\section{Drive endurance from victim-block occupancy}

A flash drive programs more data than its host sends if the blocks it reclaims still hold valid pages, because these pages must be copied before the blocks are erased. If reclaimed blocks hold an average valid fraction $u$, the write amplification is $A=1/(1-u)$, and perfectly levelled flash of physical capacity $C$ and endurance $N$ accepts the host data $D=NC(1-u)$. Both results follow from counting pages. A model of the host traffic then gives $u$ from the spare capacity.

\subsection{Premises and conventions}

The drive has $B$ equal blocks of $n$ pages, and each page stores $p$ bytes. Its physical capacity is $C=Bnp$. The following premises hold for the count.

\begin{enumerate}
\item A page is programmed once after each erasure of its block. A block is erased when all its $n$ pages have been programmed.
\item A page is valid if it holds the current version of its logical page. To reclaim a block, the controller copies its valid pages to erased pages elsewhere and then erases the block. No host write falls between these two steps.
\item Each programmed page carries either one page of host data or one page copied during a reclaim. There is no compression, padding or separate metadata traffic. A block moved for the sake of wear levelling counts as a reclaimed block, with its own valid fraction.
\item The endurance $N$ is the number of erasures that each block withstands. After its last permitted erasure a block may be filled once more, but not erased again.
\item Levelling is perfect: at wear-out each of the $B$ blocks has been erased $N$ times.
\end{enumerate}

The write amplification $A$ is the number of pages programmed divided by the number of host pages accepted in the same period. With this convention, $A=1$ means that nothing was copied.

\subsection{The page balance}

Consider a period that contains $E$ complete reclaims. Let $P$ be the number of pages programmed, $H$ the number of host pages among them, and $Q$ the number of copied pages. By the third premise,
\begin{equation}
P=H+Q .
\label{eq:split}
\end{equation}

Let $v_k$ be the number of valid pages in the $k$-th reclaimed block, and $u_k=v_k/n$ its valid fraction. All reclaimed blocks have the same size, so the average valid fraction is the arithmetic mean over reclaims:
\begin{equation}
u=\frac{1}{E}\sum_{k=1}^{E}u_k,
\qquad
Q=\sum_{k=1}^{E}v_k=nEu .
\label{eq:copied}
\end{equation}

Now count the erased pages that are ready for programming. Let there be $f_0$ of them at the start of the period and $f_1$ at the end. Each programming operation removes one, and each erasure adds $n$. Hence
\begin{equation}
f_1=f_0+nE-P
\quad\Longrightarrow\quad
P=nE+f_0-f_1 .
\label{eq:free}
\end{equation}

Inserting (\ref{eq:copied}) and (\ref{eq:free}) into (\ref{eq:split}) gives the host pages:
\begin{equation}
H=P-Q=nE(1-u)+f_0-f_1 .
\label{eq:host}
\end{equation}

\subsection{Write amplification}

Choose a period that starts and ends with the same number of erased pages, $f_0=f_1$. Then $P=nE$ and $H=nE(1-u)$. For $u<1$,
\begin{equation}
A=\frac{P}{H}=\frac{1}{1-u} .
\label{eq:amp}
\end{equation}

The same result follows from a chain of replacements if each reclaimed block has the valid fraction $u$. One host page uses one erased page. Replacing that page takes $1/n$ of a reclaim, which copies $u$ pages. Replacing the pages used by these copies requires another $u^2$ copies, and so on. The total number of pages programmed per host page is
\begin{equation}
1+u+u^2+\cdots=\frac{1}{1-u},
\qquad 0\le u<1 .
\label{eq:series}
\end{equation}

The average in (\ref{eq:copied}) has to be taken before the reciprocal. To see this, take two reclaims with valid fractions $u-d$ and $u+d$, where $0<d\le u$ and $d<1-u$. Their combined page count gives $1/(1-u)$. The plain mean of their separate amplifications is instead
\begin{equation}
\frac12\left(\frac{1}{1-u+d}+\frac{1}{1-u-d}\right)
=\frac{1-u}{(1-u)^2-d^2}
>\frac{1}{1-u} .
\label{eq:mean}
\end{equation}
The plain mean is too large because it gives both reclaims equal weight, although the fuller block makes room for fewer host pages. Weighting each separate amplification by its host pages, $n(1-u_k)$, restores (\ref{eq:amp}).

\subsection{Host data before wear-out}

Perfect levelling fixes the number of erasures over the life of the drive at $E=NB$. Multiplying (\ref{eq:host}) by the page size $p$ turns pages into bytes. With $C=Bnp$, the host data are
\begin{equation}
D=NC(1-u)+p\,(f_0-f_1) .
\label{eq:life}
\end{equation}
Here $u$ is the mean over all reclaims of that life.

Start the count after the first filling of the drive, before any block has been erased, and end it after the last permitted erasure, when the number of erased pages has returned to its starting value. Then
\begin{equation}
D=NC(1-u)=\frac{NC}{A} .
\label{eq:endurance}
\end{equation}

For other end points the last term of (\ref{eq:life}) remains. Since $f_0$ and $f_1$ both lie between $0$ and $Bn$, its magnitude is at most $C$. Relative to $NC(1-u)$ it is therefore at most
\begin{equation}
\frac{C}{NC(1-u)}=\frac{1}{N(1-u)} .
\label{eq:bound}
\end{equation}

\subsection{Victim occupancy from spare capacity}

The balance above holds for any rule that selects the blocks to be reclaimed. To calculate $u$, a rule and a traffic model are needed. Let $L$ be the capacity visible to the host. The spare fraction $s$ is referred to this host capacity:
\begin{equation}
s=\frac{C-L}{L},
\qquad
\sigma=\frac{C}{L}=1+s>1 .
\label{eq:spare}
\end{equation}

The model adds these premises:

\begin{enumerate}
\item All $m=L/p$ logical pages hold data, and the host does not discard any of them.
\item Each host write overwrites one logical page, chosen independently and with equal probability $1/m$.
\item Blocks are filled in a fixed cyclic order and reclaimed in the same order. Host pages and copied pages enter the same stream.
\item The drive is large: $m\to\infty$ at fixed $\sigma$, while one block and the stock of erased pages become vanishing fractions of the drive.
\item The traffic is stationary, and the valid fraction of each reclaimed block is replaced by its mean $u$.
\end{enumerate}

The cyclic order erases each block once per turn, so the erasure counts of any two blocks differ by at most one. Stopping after $N$ complete turns meets the premise of perfect levelling.

Follow one page from its programming to the reclaim of its block. In the large-drive limit, one turn of the cycle programs $Bn=\sigma m$ pages in the meantime. By (\ref{eq:amp}), a fraction $1-u$ of them are host pages. The followed page is still valid if none of these $\sigma m(1-u)$ host writes hit its logical page. The probability for this is
\begin{equation}
\left(1-\frac1m\right)^{\sigma m(1-u)}
\longrightarrow e^{-\sigma(1-u)}
\qquad (m\to\infty) .
\label{eq:survive}
\end{equation}

A copied page has the same chance as a new host page: both are valid when programmed, and later host writes are independent of earlier ones. The probability (\ref{eq:survive}) is thus the mean valid fraction of the reclaimed block, which gives the condition
\begin{equation}
u=e^{-\sigma(1-u)} .
\label{eq:self}
\end{equation}

\subsubsection{Selecting the root}

Define $g(u)=e^{-\sigma(1-u)}-u$. Then $g(0)=e^{-\sigma}>0$ and $g(1)=0$. The second derivative $g''(u)=\sigma^2e^{-\sigma(1-u)}$ is positive, so $g$ is convex. At the upper end $g'(1)=\sigma-1>0$, so $g$ is negative just below $u=1$. A convex function with these properties has one zero in $0<u<1$. The other zero, $u=1$, would leave no room for host data, so a drive that accepts writes in the stationary state has the lower one.

To solve for it, multiply (\ref{eq:self}) by $-\sigma e^{-\sigma u}$:
\begin{equation}
(-\sigma u)\,e^{-\sigma u}=-\sigma e^{-\sigma}
\quad\Longrightarrow\quad
u=-\frac{1}{\sigma}\,W_0\!\left(-\sigma e^{-\sigma}\right) .
\label{eq:lambert}
\end{equation}
Here $W_0$ is the principal branch of the Lambert function, defined by $We^{W}=z$ with $W\ge-1$. This branch applies because $g$ falls through its lower zero: there $g'(u)=\sigma u-1<0$, so $-\sigma u>-1$.

\subsubsection{Check against the stored data}

The valid pages of the whole drive must add up to the $m$ logical pages. After a fraction $t$ of a turn, a page is still valid with probability $e^{-\sigma(1-u)t}$. The ages $t$ are spread evenly between 0 and 1, because the blocks were filled in cyclic order. With (\ref{eq:self}), the mean valid fraction of the drive is
\begin{equation}
\int_0^1 e^{-\sigma(1-u)t}\,dt
=\frac{1-e^{-\sigma(1-u)}}{\sigma(1-u)}
=\frac{1-u}{\sigma(1-u)}
=\frac1\sigma=\frac LC ,
\label{eq:stored}
\end{equation}
as required. The integrand exceeds its end value $u$ for all $t<1$, so $u<1/\sigma$. The blocks being reclaimed are emptier than the drive as a whole. Using the drive's mean occupancy $1/\sigma$ in place of $u$ would therefore overestimate $A$ and underestimate $D$.

Replacing $u$ by $1/\sigma$ in $A=1/(1-u)$ gives the upper curve in the figure, while the lower one uses the root of (\ref{eq:self}); both are plotted against the spare fraction $s$, the only parameter on which they depend. Both amplifications fall as spare capacity is added, and the gap between them is widest where spare capacity is scarce.

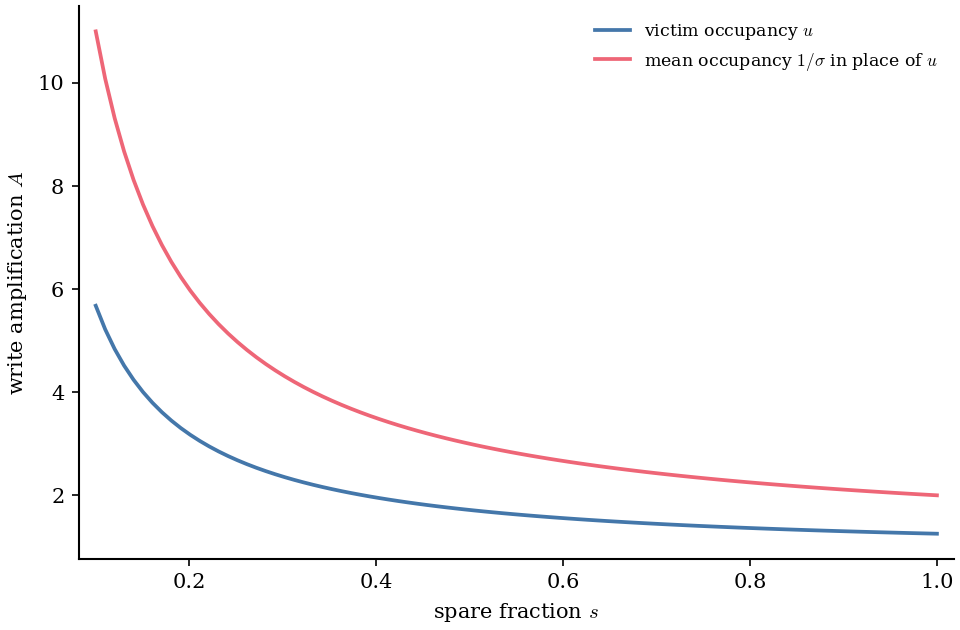

\subsubsection{Endurance in units of the host capacity}

Taking the logarithm of (\ref{eq:self}) gives $\sigma(1-u)=\ln(1/u)$. With $C=\sigma L$, equation (\ref{eq:endurance}) becomes
\begin{equation}
\frac DL=N\sigma(1-u)=N\ln\frac1u .
\label{eq:fills}
\end{equation}
This is the number of times the host can write an amount of data equal to the visible capacity.

\subsection{Numerical illustration: an enterprise drive}

Take a model enterprise drive with 28 percent spare capacity, referred to the host capacity as in (\ref{eq:spare}). Its assumed host capacity is $L=3.2$ TB, with 1 TB equal to $10^{12}$ bytes, and its assumed endurance is $N=5000$ erasures per block. The traffic and the reclaim order are those of the model above.

The capacity ratio is $\sigma=1.28$, so the physical capacity is $C=4.096$ TB. The lower root of (\ref{eq:self}) is
\begin{equation}
u=0.597,
\qquad
A=\frac{1}{1-u}=2.48 .
\end{equation}
The drive's mean occupancy is $1/\sigma=0.781$. Putting this value in place of $u$ would give an amplification of 4.57.

Over its life the flash programs $NC=20.5$ PB, with 1 PB equal to 1000 TB. Copies take up $NCu=12.2$ PB of this. The host data are
\begin{equation}
D=NC(1-u)=8.25\ \mathrm{PB},
\qquad
\frac DL=2580 .
\end{equation}
By (\ref{eq:bound}), a different choice of the end points changes $D$ by at most 0.0496 percent. Spread evenly over an assumed service life of 1825 days, the host data amount to 1.41 host capacities per day.